Dear colleague,

When the period of a pulsed current is short compared with the time needed to diffuse across the boundary layer, the pulse limiting current density $j_{pl}$ is tied to the d.c. limiting current density $j_L$ by

$$\frac{j_L}{j_{pl}} = g+\frac{2}{\sqrt{\pi}}\,\frac{\sqrt{DT}}{\delta}\,\Big[\zeta\big(-\tfrac12,g\big)-\zeta\big(-\tfrac12\big)\Big]+R .$$

Here $g$ is the duty cycle, $T$ the period, $D$ the diffusion coefficient and $\delta$ the thickness of the diffusion layer. The functions $\zeta(s,g)$ and $\zeta(s)$ are the zeta functions of Hurwitz and Riemann, and the remainder $R$ is exponentially small in $\delta/\sqrt{DT}$. I will derive this for you with a bound on $R$, compare it with Ibl's linear-profile estimate, and then work it out for a model of your gold sulfite bath.

## Premises

1. The cathode is the plane $x=0$, and the current is uniform over it. One dissolved species, of concentration $c(x,t)$, is reduced to metal with $n$ electrons per ion.
2. In the layer $0<x<\delta$ this species moves by diffusion with a constant coefficient $D$. The layer has no migration, convection or homogeneous reaction. At $x=\delta$ the concentration is held at the bulk value $c_b$, and $\delta$ depends neither on time nor on the waveform.
3. The current density $j(t)$ is the partial current density of deposition, counted positive when cathodic. Current that charges the double layer or feeds another reaction is not part of it. It equals $j_p$ during the pulse, $0<t<gT$, and zero during the pause, $gT<t<T$, and it repeats with period $T$. The duty cycle lies in $0<g<1$.
4. The pulse train has run long enough for the concentration to be periodic. The pulse limiting current density $j_{pl}$ is the largest $j_p$ for which this periodic concentration is nowhere and at no time negative.

With $F$ the Faraday constant, the first three premises read

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(\delta,t)=c_b,\qquad D\frac{\partial c}{\partial x}\bigg|_{x=0}=\frac{j(t)}{nF}.$$

For a steady current the profile is a straight line, and its value at the cathode reaches zero at the d.c. limiting current density

$$j_L=\frac{nFDc_b}{\delta}. \tag{1}$$

I measure distance by $\xi=x/\delta$ and time by $\tau=t/T$, and I describe the depletion by a function $w$ defined through

$$c=c_b\Big[1-\frac{j_p}{j_L}\,w(\xi,\tau)\Big].$$

Write $j=j_p\,p(\tau)$, so that $p$ is 1 during the pulse and 0 during the pause. Substitution gives

$$\frac{\partial w}{\partial\tau}=\varepsilon^2\frac{\partial^2w}{\partial\xi^2},\qquad w(1,\tau)=0,\qquad -\frac{\partial w}{\partial\xi}\bigg|_{\xi=0}=p(\tau),\qquad \varepsilon=\frac{\sqrt{DT}}{\delta}. \tag{2}$$

The pulse height has dropped out, and the problem has two parameters, $g$ and $\varepsilon$. A short period means $\varepsilon\ll1$. The concentration stays non-negative as long as $j_pw\le j_L$ throughout, so by premise 4 the ratio $j_L/j_{pl}$ is the maximum of the periodic $w$ over position and time.

## Where and when the depletion is greatest

To locate that maximum I expand $w$ in the spatial modes of the layer,

$$w=\sum_{k=1}^\infty b_k(\tau)\cos\mu_k\xi,\qquad \mu_k=\big(k-\tfrac12\big)\pi,\qquad b_k=2\int_0^1w\cos\mu_k\xi\,d\xi .$$

These cosines vanish at $\xi=1$ and form a complete orthogonal set on the interval. Multiply the diffusion equation in (2) by $2\cos\mu_k\xi$ and integrate twice by parts:

$$\frac{db_k}{d\tau}=2\varepsilon^2\Big[\frac{\partial w}{\partial\xi}\cos\mu_k\xi+\mu_kw\sin\mu_k\xi\Big]_0^1-\varepsilon^2\mu_k^2\,b_k .$$

At $\xi=1$ both $w$ and the cosine vanish. At $\xi=0$ the sine vanishes and the gradient is $-p$. The bracket is therefore $p$, and

$$\frac{db_k}{d\tau}=\lambda_k\Big(\frac{2p(\tau)}{\mu_k^2}-b_k\Big),\qquad \lambda_k=\varepsilon^2\mu_k^2 .$$

Each amplitude relaxes toward $2/\mu_k^2$ during the pulse and toward zero during the pause. The difference between any two solutions decays as $e^{-\lambda_k\tau}$. The periodic state is thus unique, and it is approached from any initial profile. The slowest mode, $k=1$, has the time constant

$$t_1=\frac{T}{\lambda_1}=\frac{4\delta^2}{\pi^2D}, \tag{3}$$

so premise 4 asks you to plate for a time long compared with $t_1$.

Integrating over one pulse and one pause gives

$$b_k(g)=\frac{2}{\mu_k^2}+\Big(b_k(0)-\frac{2}{\mu_k^2}\Big)e^{-\lambda_kg},\qquad b_k(1)=b_k(g)\,e^{-\lambda_k(1-g)} .$$

Periodicity requires $b_k(1)=b_k(0)$. Eliminating $b_k(0)$, I find

$$b_k(g)=\frac{2}{\mu_k^2}\,\frac{1-e^{-\lambda_kg}}{1-e^{-\lambda_k}} .$$

Both $b_k(g)$ and $b_k(0)$ lie between 0 and $2/\mu_k^2$. Every amplitude is therefore positive, rises throughout the pulse and falls throughout the pause. Moreover,

$$\sum_{k=1}^\infty\frac{2}{\mu_k^2}=\frac{8}{\pi^2}\sum_{k=1}^\infty\frac1{(2k-1)^2}=1,$$

so the mode series converges uniformly and $w$ is continuous.

Call the surface depletion $W(\tau)=w(0,\tau)=\sum_kb_k(\tau)$. Since the amplitudes are positive and no cosine exceeds 1, we have $w(\xi,\tau)\le W(\tau)\le W(g)$. The depletion is greatest at the cathode, at the end of the pulse, and

$$\frac{j_L}{j_{pl}}=W(g)=\sum_{k=1}^\infty\frac{2}{\mu_k^2}\,\frac{1-e^{-\lambda_kg}}{1-e^{-\lambda_k}}=1-\sum_{k=1}^\infty\frac{2}{\mu_k^2}\,\frac{e^{-\lambda_kg}-e^{-\lambda_k}}{1-e^{-\lambda_k}} . \tag{4}$$

The fraction $(1-e^{-\lambda_kg})/(1-e^{-\lambda_k})$ is an increasing, strictly concave function of $g$ that runs from 0 to 1, so it lies between $g$ and 1. The weights $2/\mu_k^2$ add up to 1, and hence $g<W(g)<1$, or

$$j_L<j_{pl}<\frac{j_L}{g}. \tag{5}$$

Under these premises you can drive the pulse above the d.c. limit, but the mean current density $g\,j_{pl}$ stays below it.

## The same solution as a sum over harmonics

The exponentials in the last sum of (4) begin to cut it off when $\lambda_kg$ reaches 1, that is, at $k$ of order $1/(\pi\varepsilon\sqrt g)$. Ever more modes contribute as the period shrinks. To extract the behaviour at small $\varepsilon$, I expand the same periodic solution in harmonics of the pulse frequency:

$$w_m(\xi)=\int_0^1w(\xi,\tau)\,e^{-2\pi im\tau}\,d\tau ,$$

where $m$ is an integer and $i$ is the imaginary unit. The corresponding coefficients of the waveform are

$$p_0=g,\qquad p_m=\int_0^ge^{-2\pi im\tau}\,d\tau=\frac{1-e^{-2\pi img}}{2\pi im}\quad(m\ne0).$$

Because $w$ is periodic, an integration by parts in $\tau$ turns (2) into

$$\varepsilon^2w_m''=2\pi im\,w_m,\qquad w_m(1)=0,\qquad -w_m'(0)=p_m .$$

For $m=0$ the solution is $w_0=g(1-\xi)$, the straight profile that belongs to the mean current. For $m\ge1$ it is

$$w_m(\xi)=p_m\,\frac{\sinh z_m(1-\xi)}{z_m\cosh z_m},\qquad z_m=\frac{\sqrt{2\pi m}}{\varepsilon}\,e^{i\pi/4}=(1+i)\frac{\sqrt{\pi m}}{\varepsilon}.$$

You can confirm it by inspection: $\varepsilon^2z_m^2=2\pi im$, the hyperbolic sine vanishes at $\xi=1$, and the slope at $\xi=0$ is $-p_m$. Since $w$ is real, the coefficients with negative $m$ are the complex conjugates of those with positive $m$.

At the surface $w_m(0)=p_m\tanh(z_m)/z_m$, which is of order $m^{-3/2}$ at large $m$. The Fourier series of $W$ thus converges absolutely, and since $W$ is continuous the series equals $W$ at every instant, including the instants of switching. Using

$$\frac{1}{2\pi im\,z_m}=\frac{\varepsilon\,e^{-3\pi i/4}}{(2\pi m)^{3/2}},$$

I obtain

$$W(\tau)=g+2\varepsilon\,\mathrm{Re}\sum_{m=1}^\infty\frac{e^{2\pi im\tau}-e^{2\pi im(\tau-g)}}{(2\pi m)^{3/2}}\;e^{-3\pi i/4}\,\tanh z_m . \tag{6}$$

This holds for every $\varepsilon>0$. Apart from the prefactor, $\varepsilon$ enters through $\tanh z_m$, which tends to 1 as $\varepsilon\to0$. I therefore write $\tanh z_m=1+(\tanh z_m-1)$, sum the first part in closed form and bound the second.

## Summing the leading part

The Hurwitz zeta function is defined for $a>0$ and $\mathrm{Re}\,s>1$ by $\zeta(s,a)=\sum_{k=0}^\infty(k+a)^{-s}$, and for other $s\neq1$ by analytic continuation. Riemann's function is $\zeta(s)=\zeta(s,1)$. Hurwitz's formula states that, for real $s>1$ and $0<a\le1$,

$$\zeta(1-s,a)=\frac{2\,\Gamma(s)}{(2\pi)^s}\sum_{m=1}^\infty\frac{\cos(2\pi ma-\pi s/2)}{m^s}.$$

Put $s=3/2$ and use $\Gamma(3/2)=\sqrt\pi/2$:

$$2\sum_{m=1}^\infty\frac{\cos(2\pi ma-3\pi/4)}{(2\pi m)^{3/2}}=\frac{2}{\sqrt\pi}\,\zeta\big(-\tfrac12,a\big). \tag{7}$$

With $\tanh z_m$ replaced by 1, the sum in (6) is the difference of two series of this form, one with $a=\tau$ and one with $a=\tau-g$. The left side of (7) has period 1 in $a$, whereas the identity requires $0<a\le1$. Let $\langle a\rangle$ denote the number in that interval which differs from $a$ by an integer, so that $\langle0\rangle=1$. Then

$$W(\tau)=g+\frac{2\varepsilon}{\sqrt\pi}\Big[\zeta\big(-\tfrac12,\langle\tau\rangle\big)-\zeta\big(-\tfrac12,\langle\tau-g\rangle\big)\Big]+R(\tau), \tag{8}$$

where the remainder is

$$R(\tau)=2\varepsilon\,\mathrm{Re}\sum_{m=1}^\infty\frac{e^{2\pi im\tau}-e^{2\pi im(\tau-g)}}{(2\pi m)^{3/2}}\;e^{-3\pi i/4}\,(\tanh z_m-1). \tag{9}$$

At the end of the pulse, $\tau=g$, the two arguments in (8) are $g$ and 1. This gives the result announced at the start:

$$\boxed{\;\frac{j_L}{j_{pl}}=g+\varepsilon H(g)+R(g),\qquad H(g)=\frac{2}{\sqrt\pi}\Big[\zeta\big(-\tfrac12,g\big)-\zeta\big(-\tfrac12\big)\Big].\;} \tag{10}$$

The first term is the depletion maintained by the mean current across the whole layer. The second is the excess that the oscillating part of the current has built up by the end of the pulse.

## Bounding the remainder

From $\tanh z-1=-2/(e^{2z}+1)$ and the triangle inequality, for $\mathrm{Re}\,z>0$,

$$|\tanh z-1|\le\frac{2}{e^{2\,\mathrm{Re}\,z}-1}.$$

The real part of $z_m$ is $\sqrt{\pi m}/\varepsilon$, which is smallest for $m=1$, so the bound for the first harmonic serves for all of them. The difference of the two phase factors in (9) has modulus at most 2, and the sum of $m^{-3/2}$ is $\zeta(3/2)$. Hence

$$|R(\tau)|\le B(\varepsilon)=\frac{8\,\zeta(3/2)}{(2\pi)^{3/2}}\;\frac{\varepsilon}{e^{2\sqrt\pi/\varepsilon}-1}, \tag{11}$$

for every instant, every duty cycle and every $\varepsilon>0$. The numerical prefactor is 1.33.

As $\varepsilon\to0$, $B$ vanishes faster than any power of $\varepsilon$. The expansion of $j_L/j_{pl}$ in powers of $\varepsilon$ therefore stops at the linear term. The exponent in (11) equals $2\delta/\ell$, where $\ell=\delta/\mathrm{Re}\,z_1=\sqrt{DT/\pi}$ is the length over which the first harmonic decays into the solution.

The bound is 0.0394 at $\varepsilon=1$, 5.54 × 10⁻⁴ at $\varepsilon=1/2$ and 2.30 × 10⁻⁷ at $\varepsilon=1/4$. Since $j_L/j_{pl}>g$ by (5), the relative error you make in this ratio by dropping $R$ is less than $B/g$. As a check, take $\varepsilon=1$ and $g=1/4$. The mode series (4) gives 0.5968, and (10) without its remainder gives 0.5865. The difference, 0.0103, lies within the bound.

## What follows from the formula

**Dependence on duty cycle.** I use two identities that follow from the defining series and carry over by continuation:

$$\zeta(s,a)=a^{-s}+\zeta(s,a+1),\qquad \frac{\partial\zeta(s,a)}{\partial a}=-s\,\zeta(s+1,a).$$

The first gives $\zeta(-\tfrac12,g)=\sqrt g+\zeta(-\tfrac12,1+g)$. The second supplies the Taylor expansion about $a=1$. Together they yield the behaviour at the two ends of the range:

$$H(g)=2\sqrt{\frac g\pi}+\frac{\zeta(1/2)}{\sqrt\pi}\,g+O(g^2)\qquad(g\to0), \tag{12}$$

$$H(g)=-\frac{\zeta(1/2)}{\sqrt\pi}\,(1-g)+O\big((1-g)^2\big)\qquad(g\to1), \tag{13}$$

with $\zeta(1/2)$ equal to −1.460. Differentiating twice gives $H''(g)=-\zeta(3/2,g)/(2\sqrt\pi)$, which is negative because $\zeta(3/2,g)$ is a sum of positive terms. So $H$ is strictly concave and vanishes at both ends, and it is positive in between. At $g=1$ the remainder (9) vanishes as well, and (10) returns $j_{pl}=j_L$, as it must for a current without pauses.

**Isolated pulses.** Let $g\to0$ at fixed $\varepsilon$. The difference of phase factors in (9) is at most $2\pi mg$ in modulus, and the factor $\tanh z_m-1$ makes the resulting sum converge, so $R$ is of order $g$. By (12), the leading term of (10) is then $2\varepsilon\sqrt{g/\pi}$. With (1) and the pulse length $t_{on}=gT$, this becomes

$$j_{pl}\sqrt{t_{on}}\;\to\;\tfrac12\,nFc_b\sqrt{\pi D}.$$

This is Sand's equation for the exhaustion of the surface by a constant current in a semi-infinite, initially uniform solution.

**Recovery during the pause.** At the start of a pulse, $\tau=0$, the arguments in (8) are 1 and $1-g$. With the remainder dropped, $W(0)=g-\varepsilon H(1-g)$. When you run at $j_p=j_{pl}$, the surface concentration is zero at the end of each pulse, and by the end of the pause it has recovered to

$$\frac{c_{\max}}{c_b}=1-\frac{W(0)}{W(g)}=\frac{\varepsilon\,[H(g)+H(1-g)]}{g+\varepsilon H(g)}. \tag{14}$$

At fixed duty cycle this tends to zero with $\varepsilon$, while the mean current density $g\,j_{pl}$ tends to $j_L$.

**A straight line for your data.** Drop $R$, divide (10) by $j_L$ and use (1) in the second term:

$$\frac1{j_{pl}}=\frac{g}{j_L}+\frac{H(g)}{nFc_b\sqrt D}\,\sqrt T . \tag{15}$$

At fixed duty cycle, a plot of $1/j_{pl}$ against $\sqrt T$ is a straight line over the range of periods in which $B$ is small compared with $\varepsilon H$. The layer thickness enters the intercept and is absent from the slope. If you know $n$ and $c_b$, the slope gives you $D$, and the intercept then gives you $\delta$.

## Comparison with the linear-profile estimate

Ibl's estimate replaces the solution of (2) by straight segments. I state its premises in the following form. The layer is divided at a distance $\delta_p<\delta$ from the cathode. The outer part holds a steady straight profile that carries the mean current density $gj_p$. In the inner part the concentration is uniform at the start of the pulse, and at the end of the pulse it is a straight line with the slope $j_p/(nFD)$. The two parts join continuously at $\delta_p$.

During the pulse the inner part loses $j_pgT/(nF)$ per unit area to the cathode and receives $g$ times that amount from outside. The net loss must equal the area of the triangle between its initial and final profiles:

$$\frac{(1-g)\,j_p\,gT}{nF}=\frac12\,\frac{j_p\,\delta_p^2}{nFD},\qquad\text{so}\qquad \delta_p=\sqrt{2g(1-g)DT}.$$

The concentration drops across the two parts add up to $[\,gj_p(\delta-\delta_p)+j_p\delta_p\,]/(nFD)$. Setting this total equal to $c_b$ gives

$$\Big(\frac{j_L}{j_{pl}}\Big)_{lin}=g+(1-g)\frac{\delta_p}{\delta}=g+\varepsilon H_{lin}(g),\qquad H_{lin}(g)=\sqrt{2g}\,(1-g)^{3/2}. \tag{16}$$

The estimate has the same leading term as (10) and the same power of $\varepsilon$. It differs in the coefficient:

| $g$ | $H(g)$ | $H_{lin}(g)$ | $H_{lin}/H$ |
|---|---|---|---|
| 1/10 | 0.271 | 0.382 | 1.41 |
| 1/4 | 0.336 | 0.459 | 1.36 |
| 1/2 | 0.303 | 0.354 | 1.17 |
| 3/4 | 0.181 | 0.153 | 0.845 |
| 9/10 | 0.0786 | 0.0424 | 0.540 |

By (12) the ratio $H_{lin}/H$ tends to $\sqrt{\pi/2}$ as $g\to0$, and by (13) it tends to zero as $g\to1$. At short periods the linear profile thus puts $j_{pl}$ too low at small duty cycles and too high at duty cycles near 1. No constant factor in $\delta_p$ can repair both ends. Wherever the coefficients differ, (16) is in error at first order in $\varepsilon$, whereas the error of (10) without its remainder is bounded by (11).

As $\varepsilon$ grows at the fixed duty cycle $g=1/4$, the ratio $j_L/j_{pl}$ plotted from the mode series (4) rises from $g$ and levels off at 1, where the pulse limit equals the d.c. limit. Equation (10) without its remainder follows it closely up to about $\varepsilon=1$ but, being a straight line, misses the bend and the plateau. The estimate (16) is too steep from the start, and its premise $\delta_p<\delta$ fails where it reaches 1.

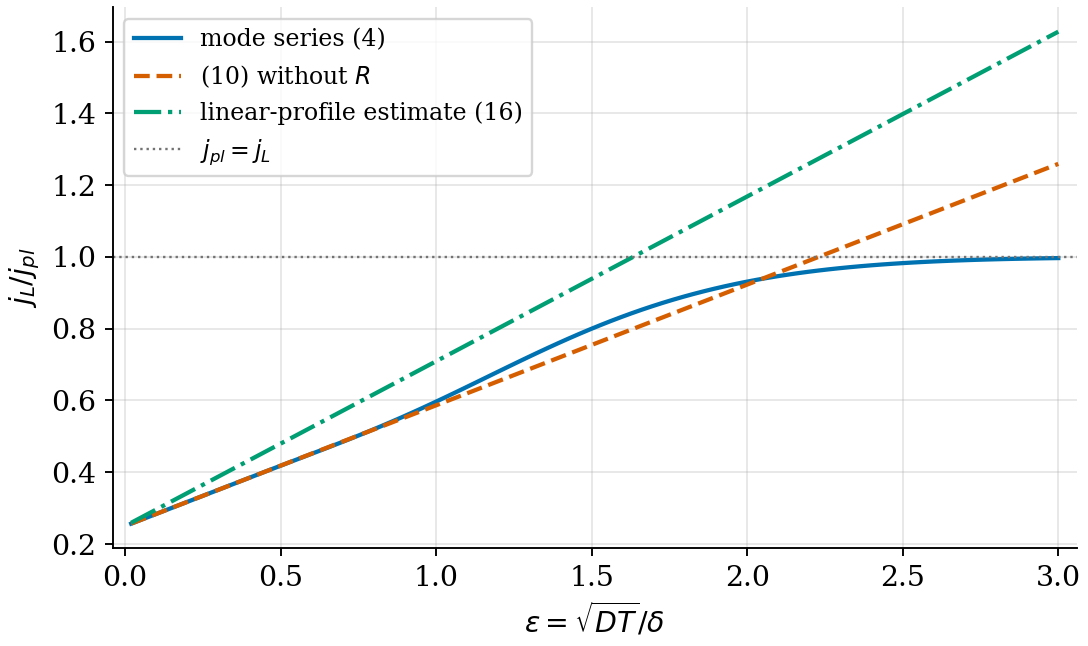

## Gold sulfite at 2 kHz and 25 percent duty

Take a bath with 50 mol/m³ of dissolved gold, pulsed at 2 kHz with $g=1/4$. The period is 0.50 ms and the pulse lasts 125 µs. I treat the gold sulfite complex as the single diffusing species of premise 1. For this model I assume $n$ = 1, a diffusion coefficient of 5.0 × 10⁻¹⁰ m²/s and a layer thickness of 20 µm. The numbers that follow belong to the model with these assumed parameters, and the currents are partial currents of gold deposition with the rectangular form of premise 3.

The length $\sqrt{DT}$ is 0.50 µm, so $\varepsilon$ is 0.025. By (11) the remainder is at most 8.7 × 10⁻⁶⁴. By (3) the periodic state is approached with a time constant of 0.324 s, or 648 periods. Equation (1) gives a d.c. limiting current density of 12.06 mA/cm².

The two zeta values are 0.090322 for $\zeta(-\tfrac12,\tfrac14)$ and −0.20789 for $\zeta(-\tfrac12)$, which make $H(1/4)$ equal to 0.33649. Equation (10) then gives 0.258412 for $j_L/j_{pl}$, and direct summation of the mode series (4) gives 0.258412.

The pulse limiting current density is therefore **46.67 mA/cm²**, which is 3.87 times the d.c. limit and lies below the ceiling $j_L/g$ of 48.24 mA/cm² set by (5). The mean current density at this limit is 11.67 mA/cm², short of $j_L$ by 3.26 percent. By (14), the surface concentration recovers during each pause to 5.01 percent of the bulk value.

The linear-profile estimate (16) gives 46.12 mA/cm² for the pulse limit and puts the shortfall of the mean current at 4.39 percent. Its pulse limit is too low by 1.2 percent, a small error because the common term $g$ dominates both formulas. In the slope of (15) that term is absent, and the whole difference between the coefficients shows: if you extracted $D$ from the slope at this duty cycle with $H_{lin}$ in place of $H$, you would overestimate it by the factor $(H_{lin}/H)^2$, which is 1.86.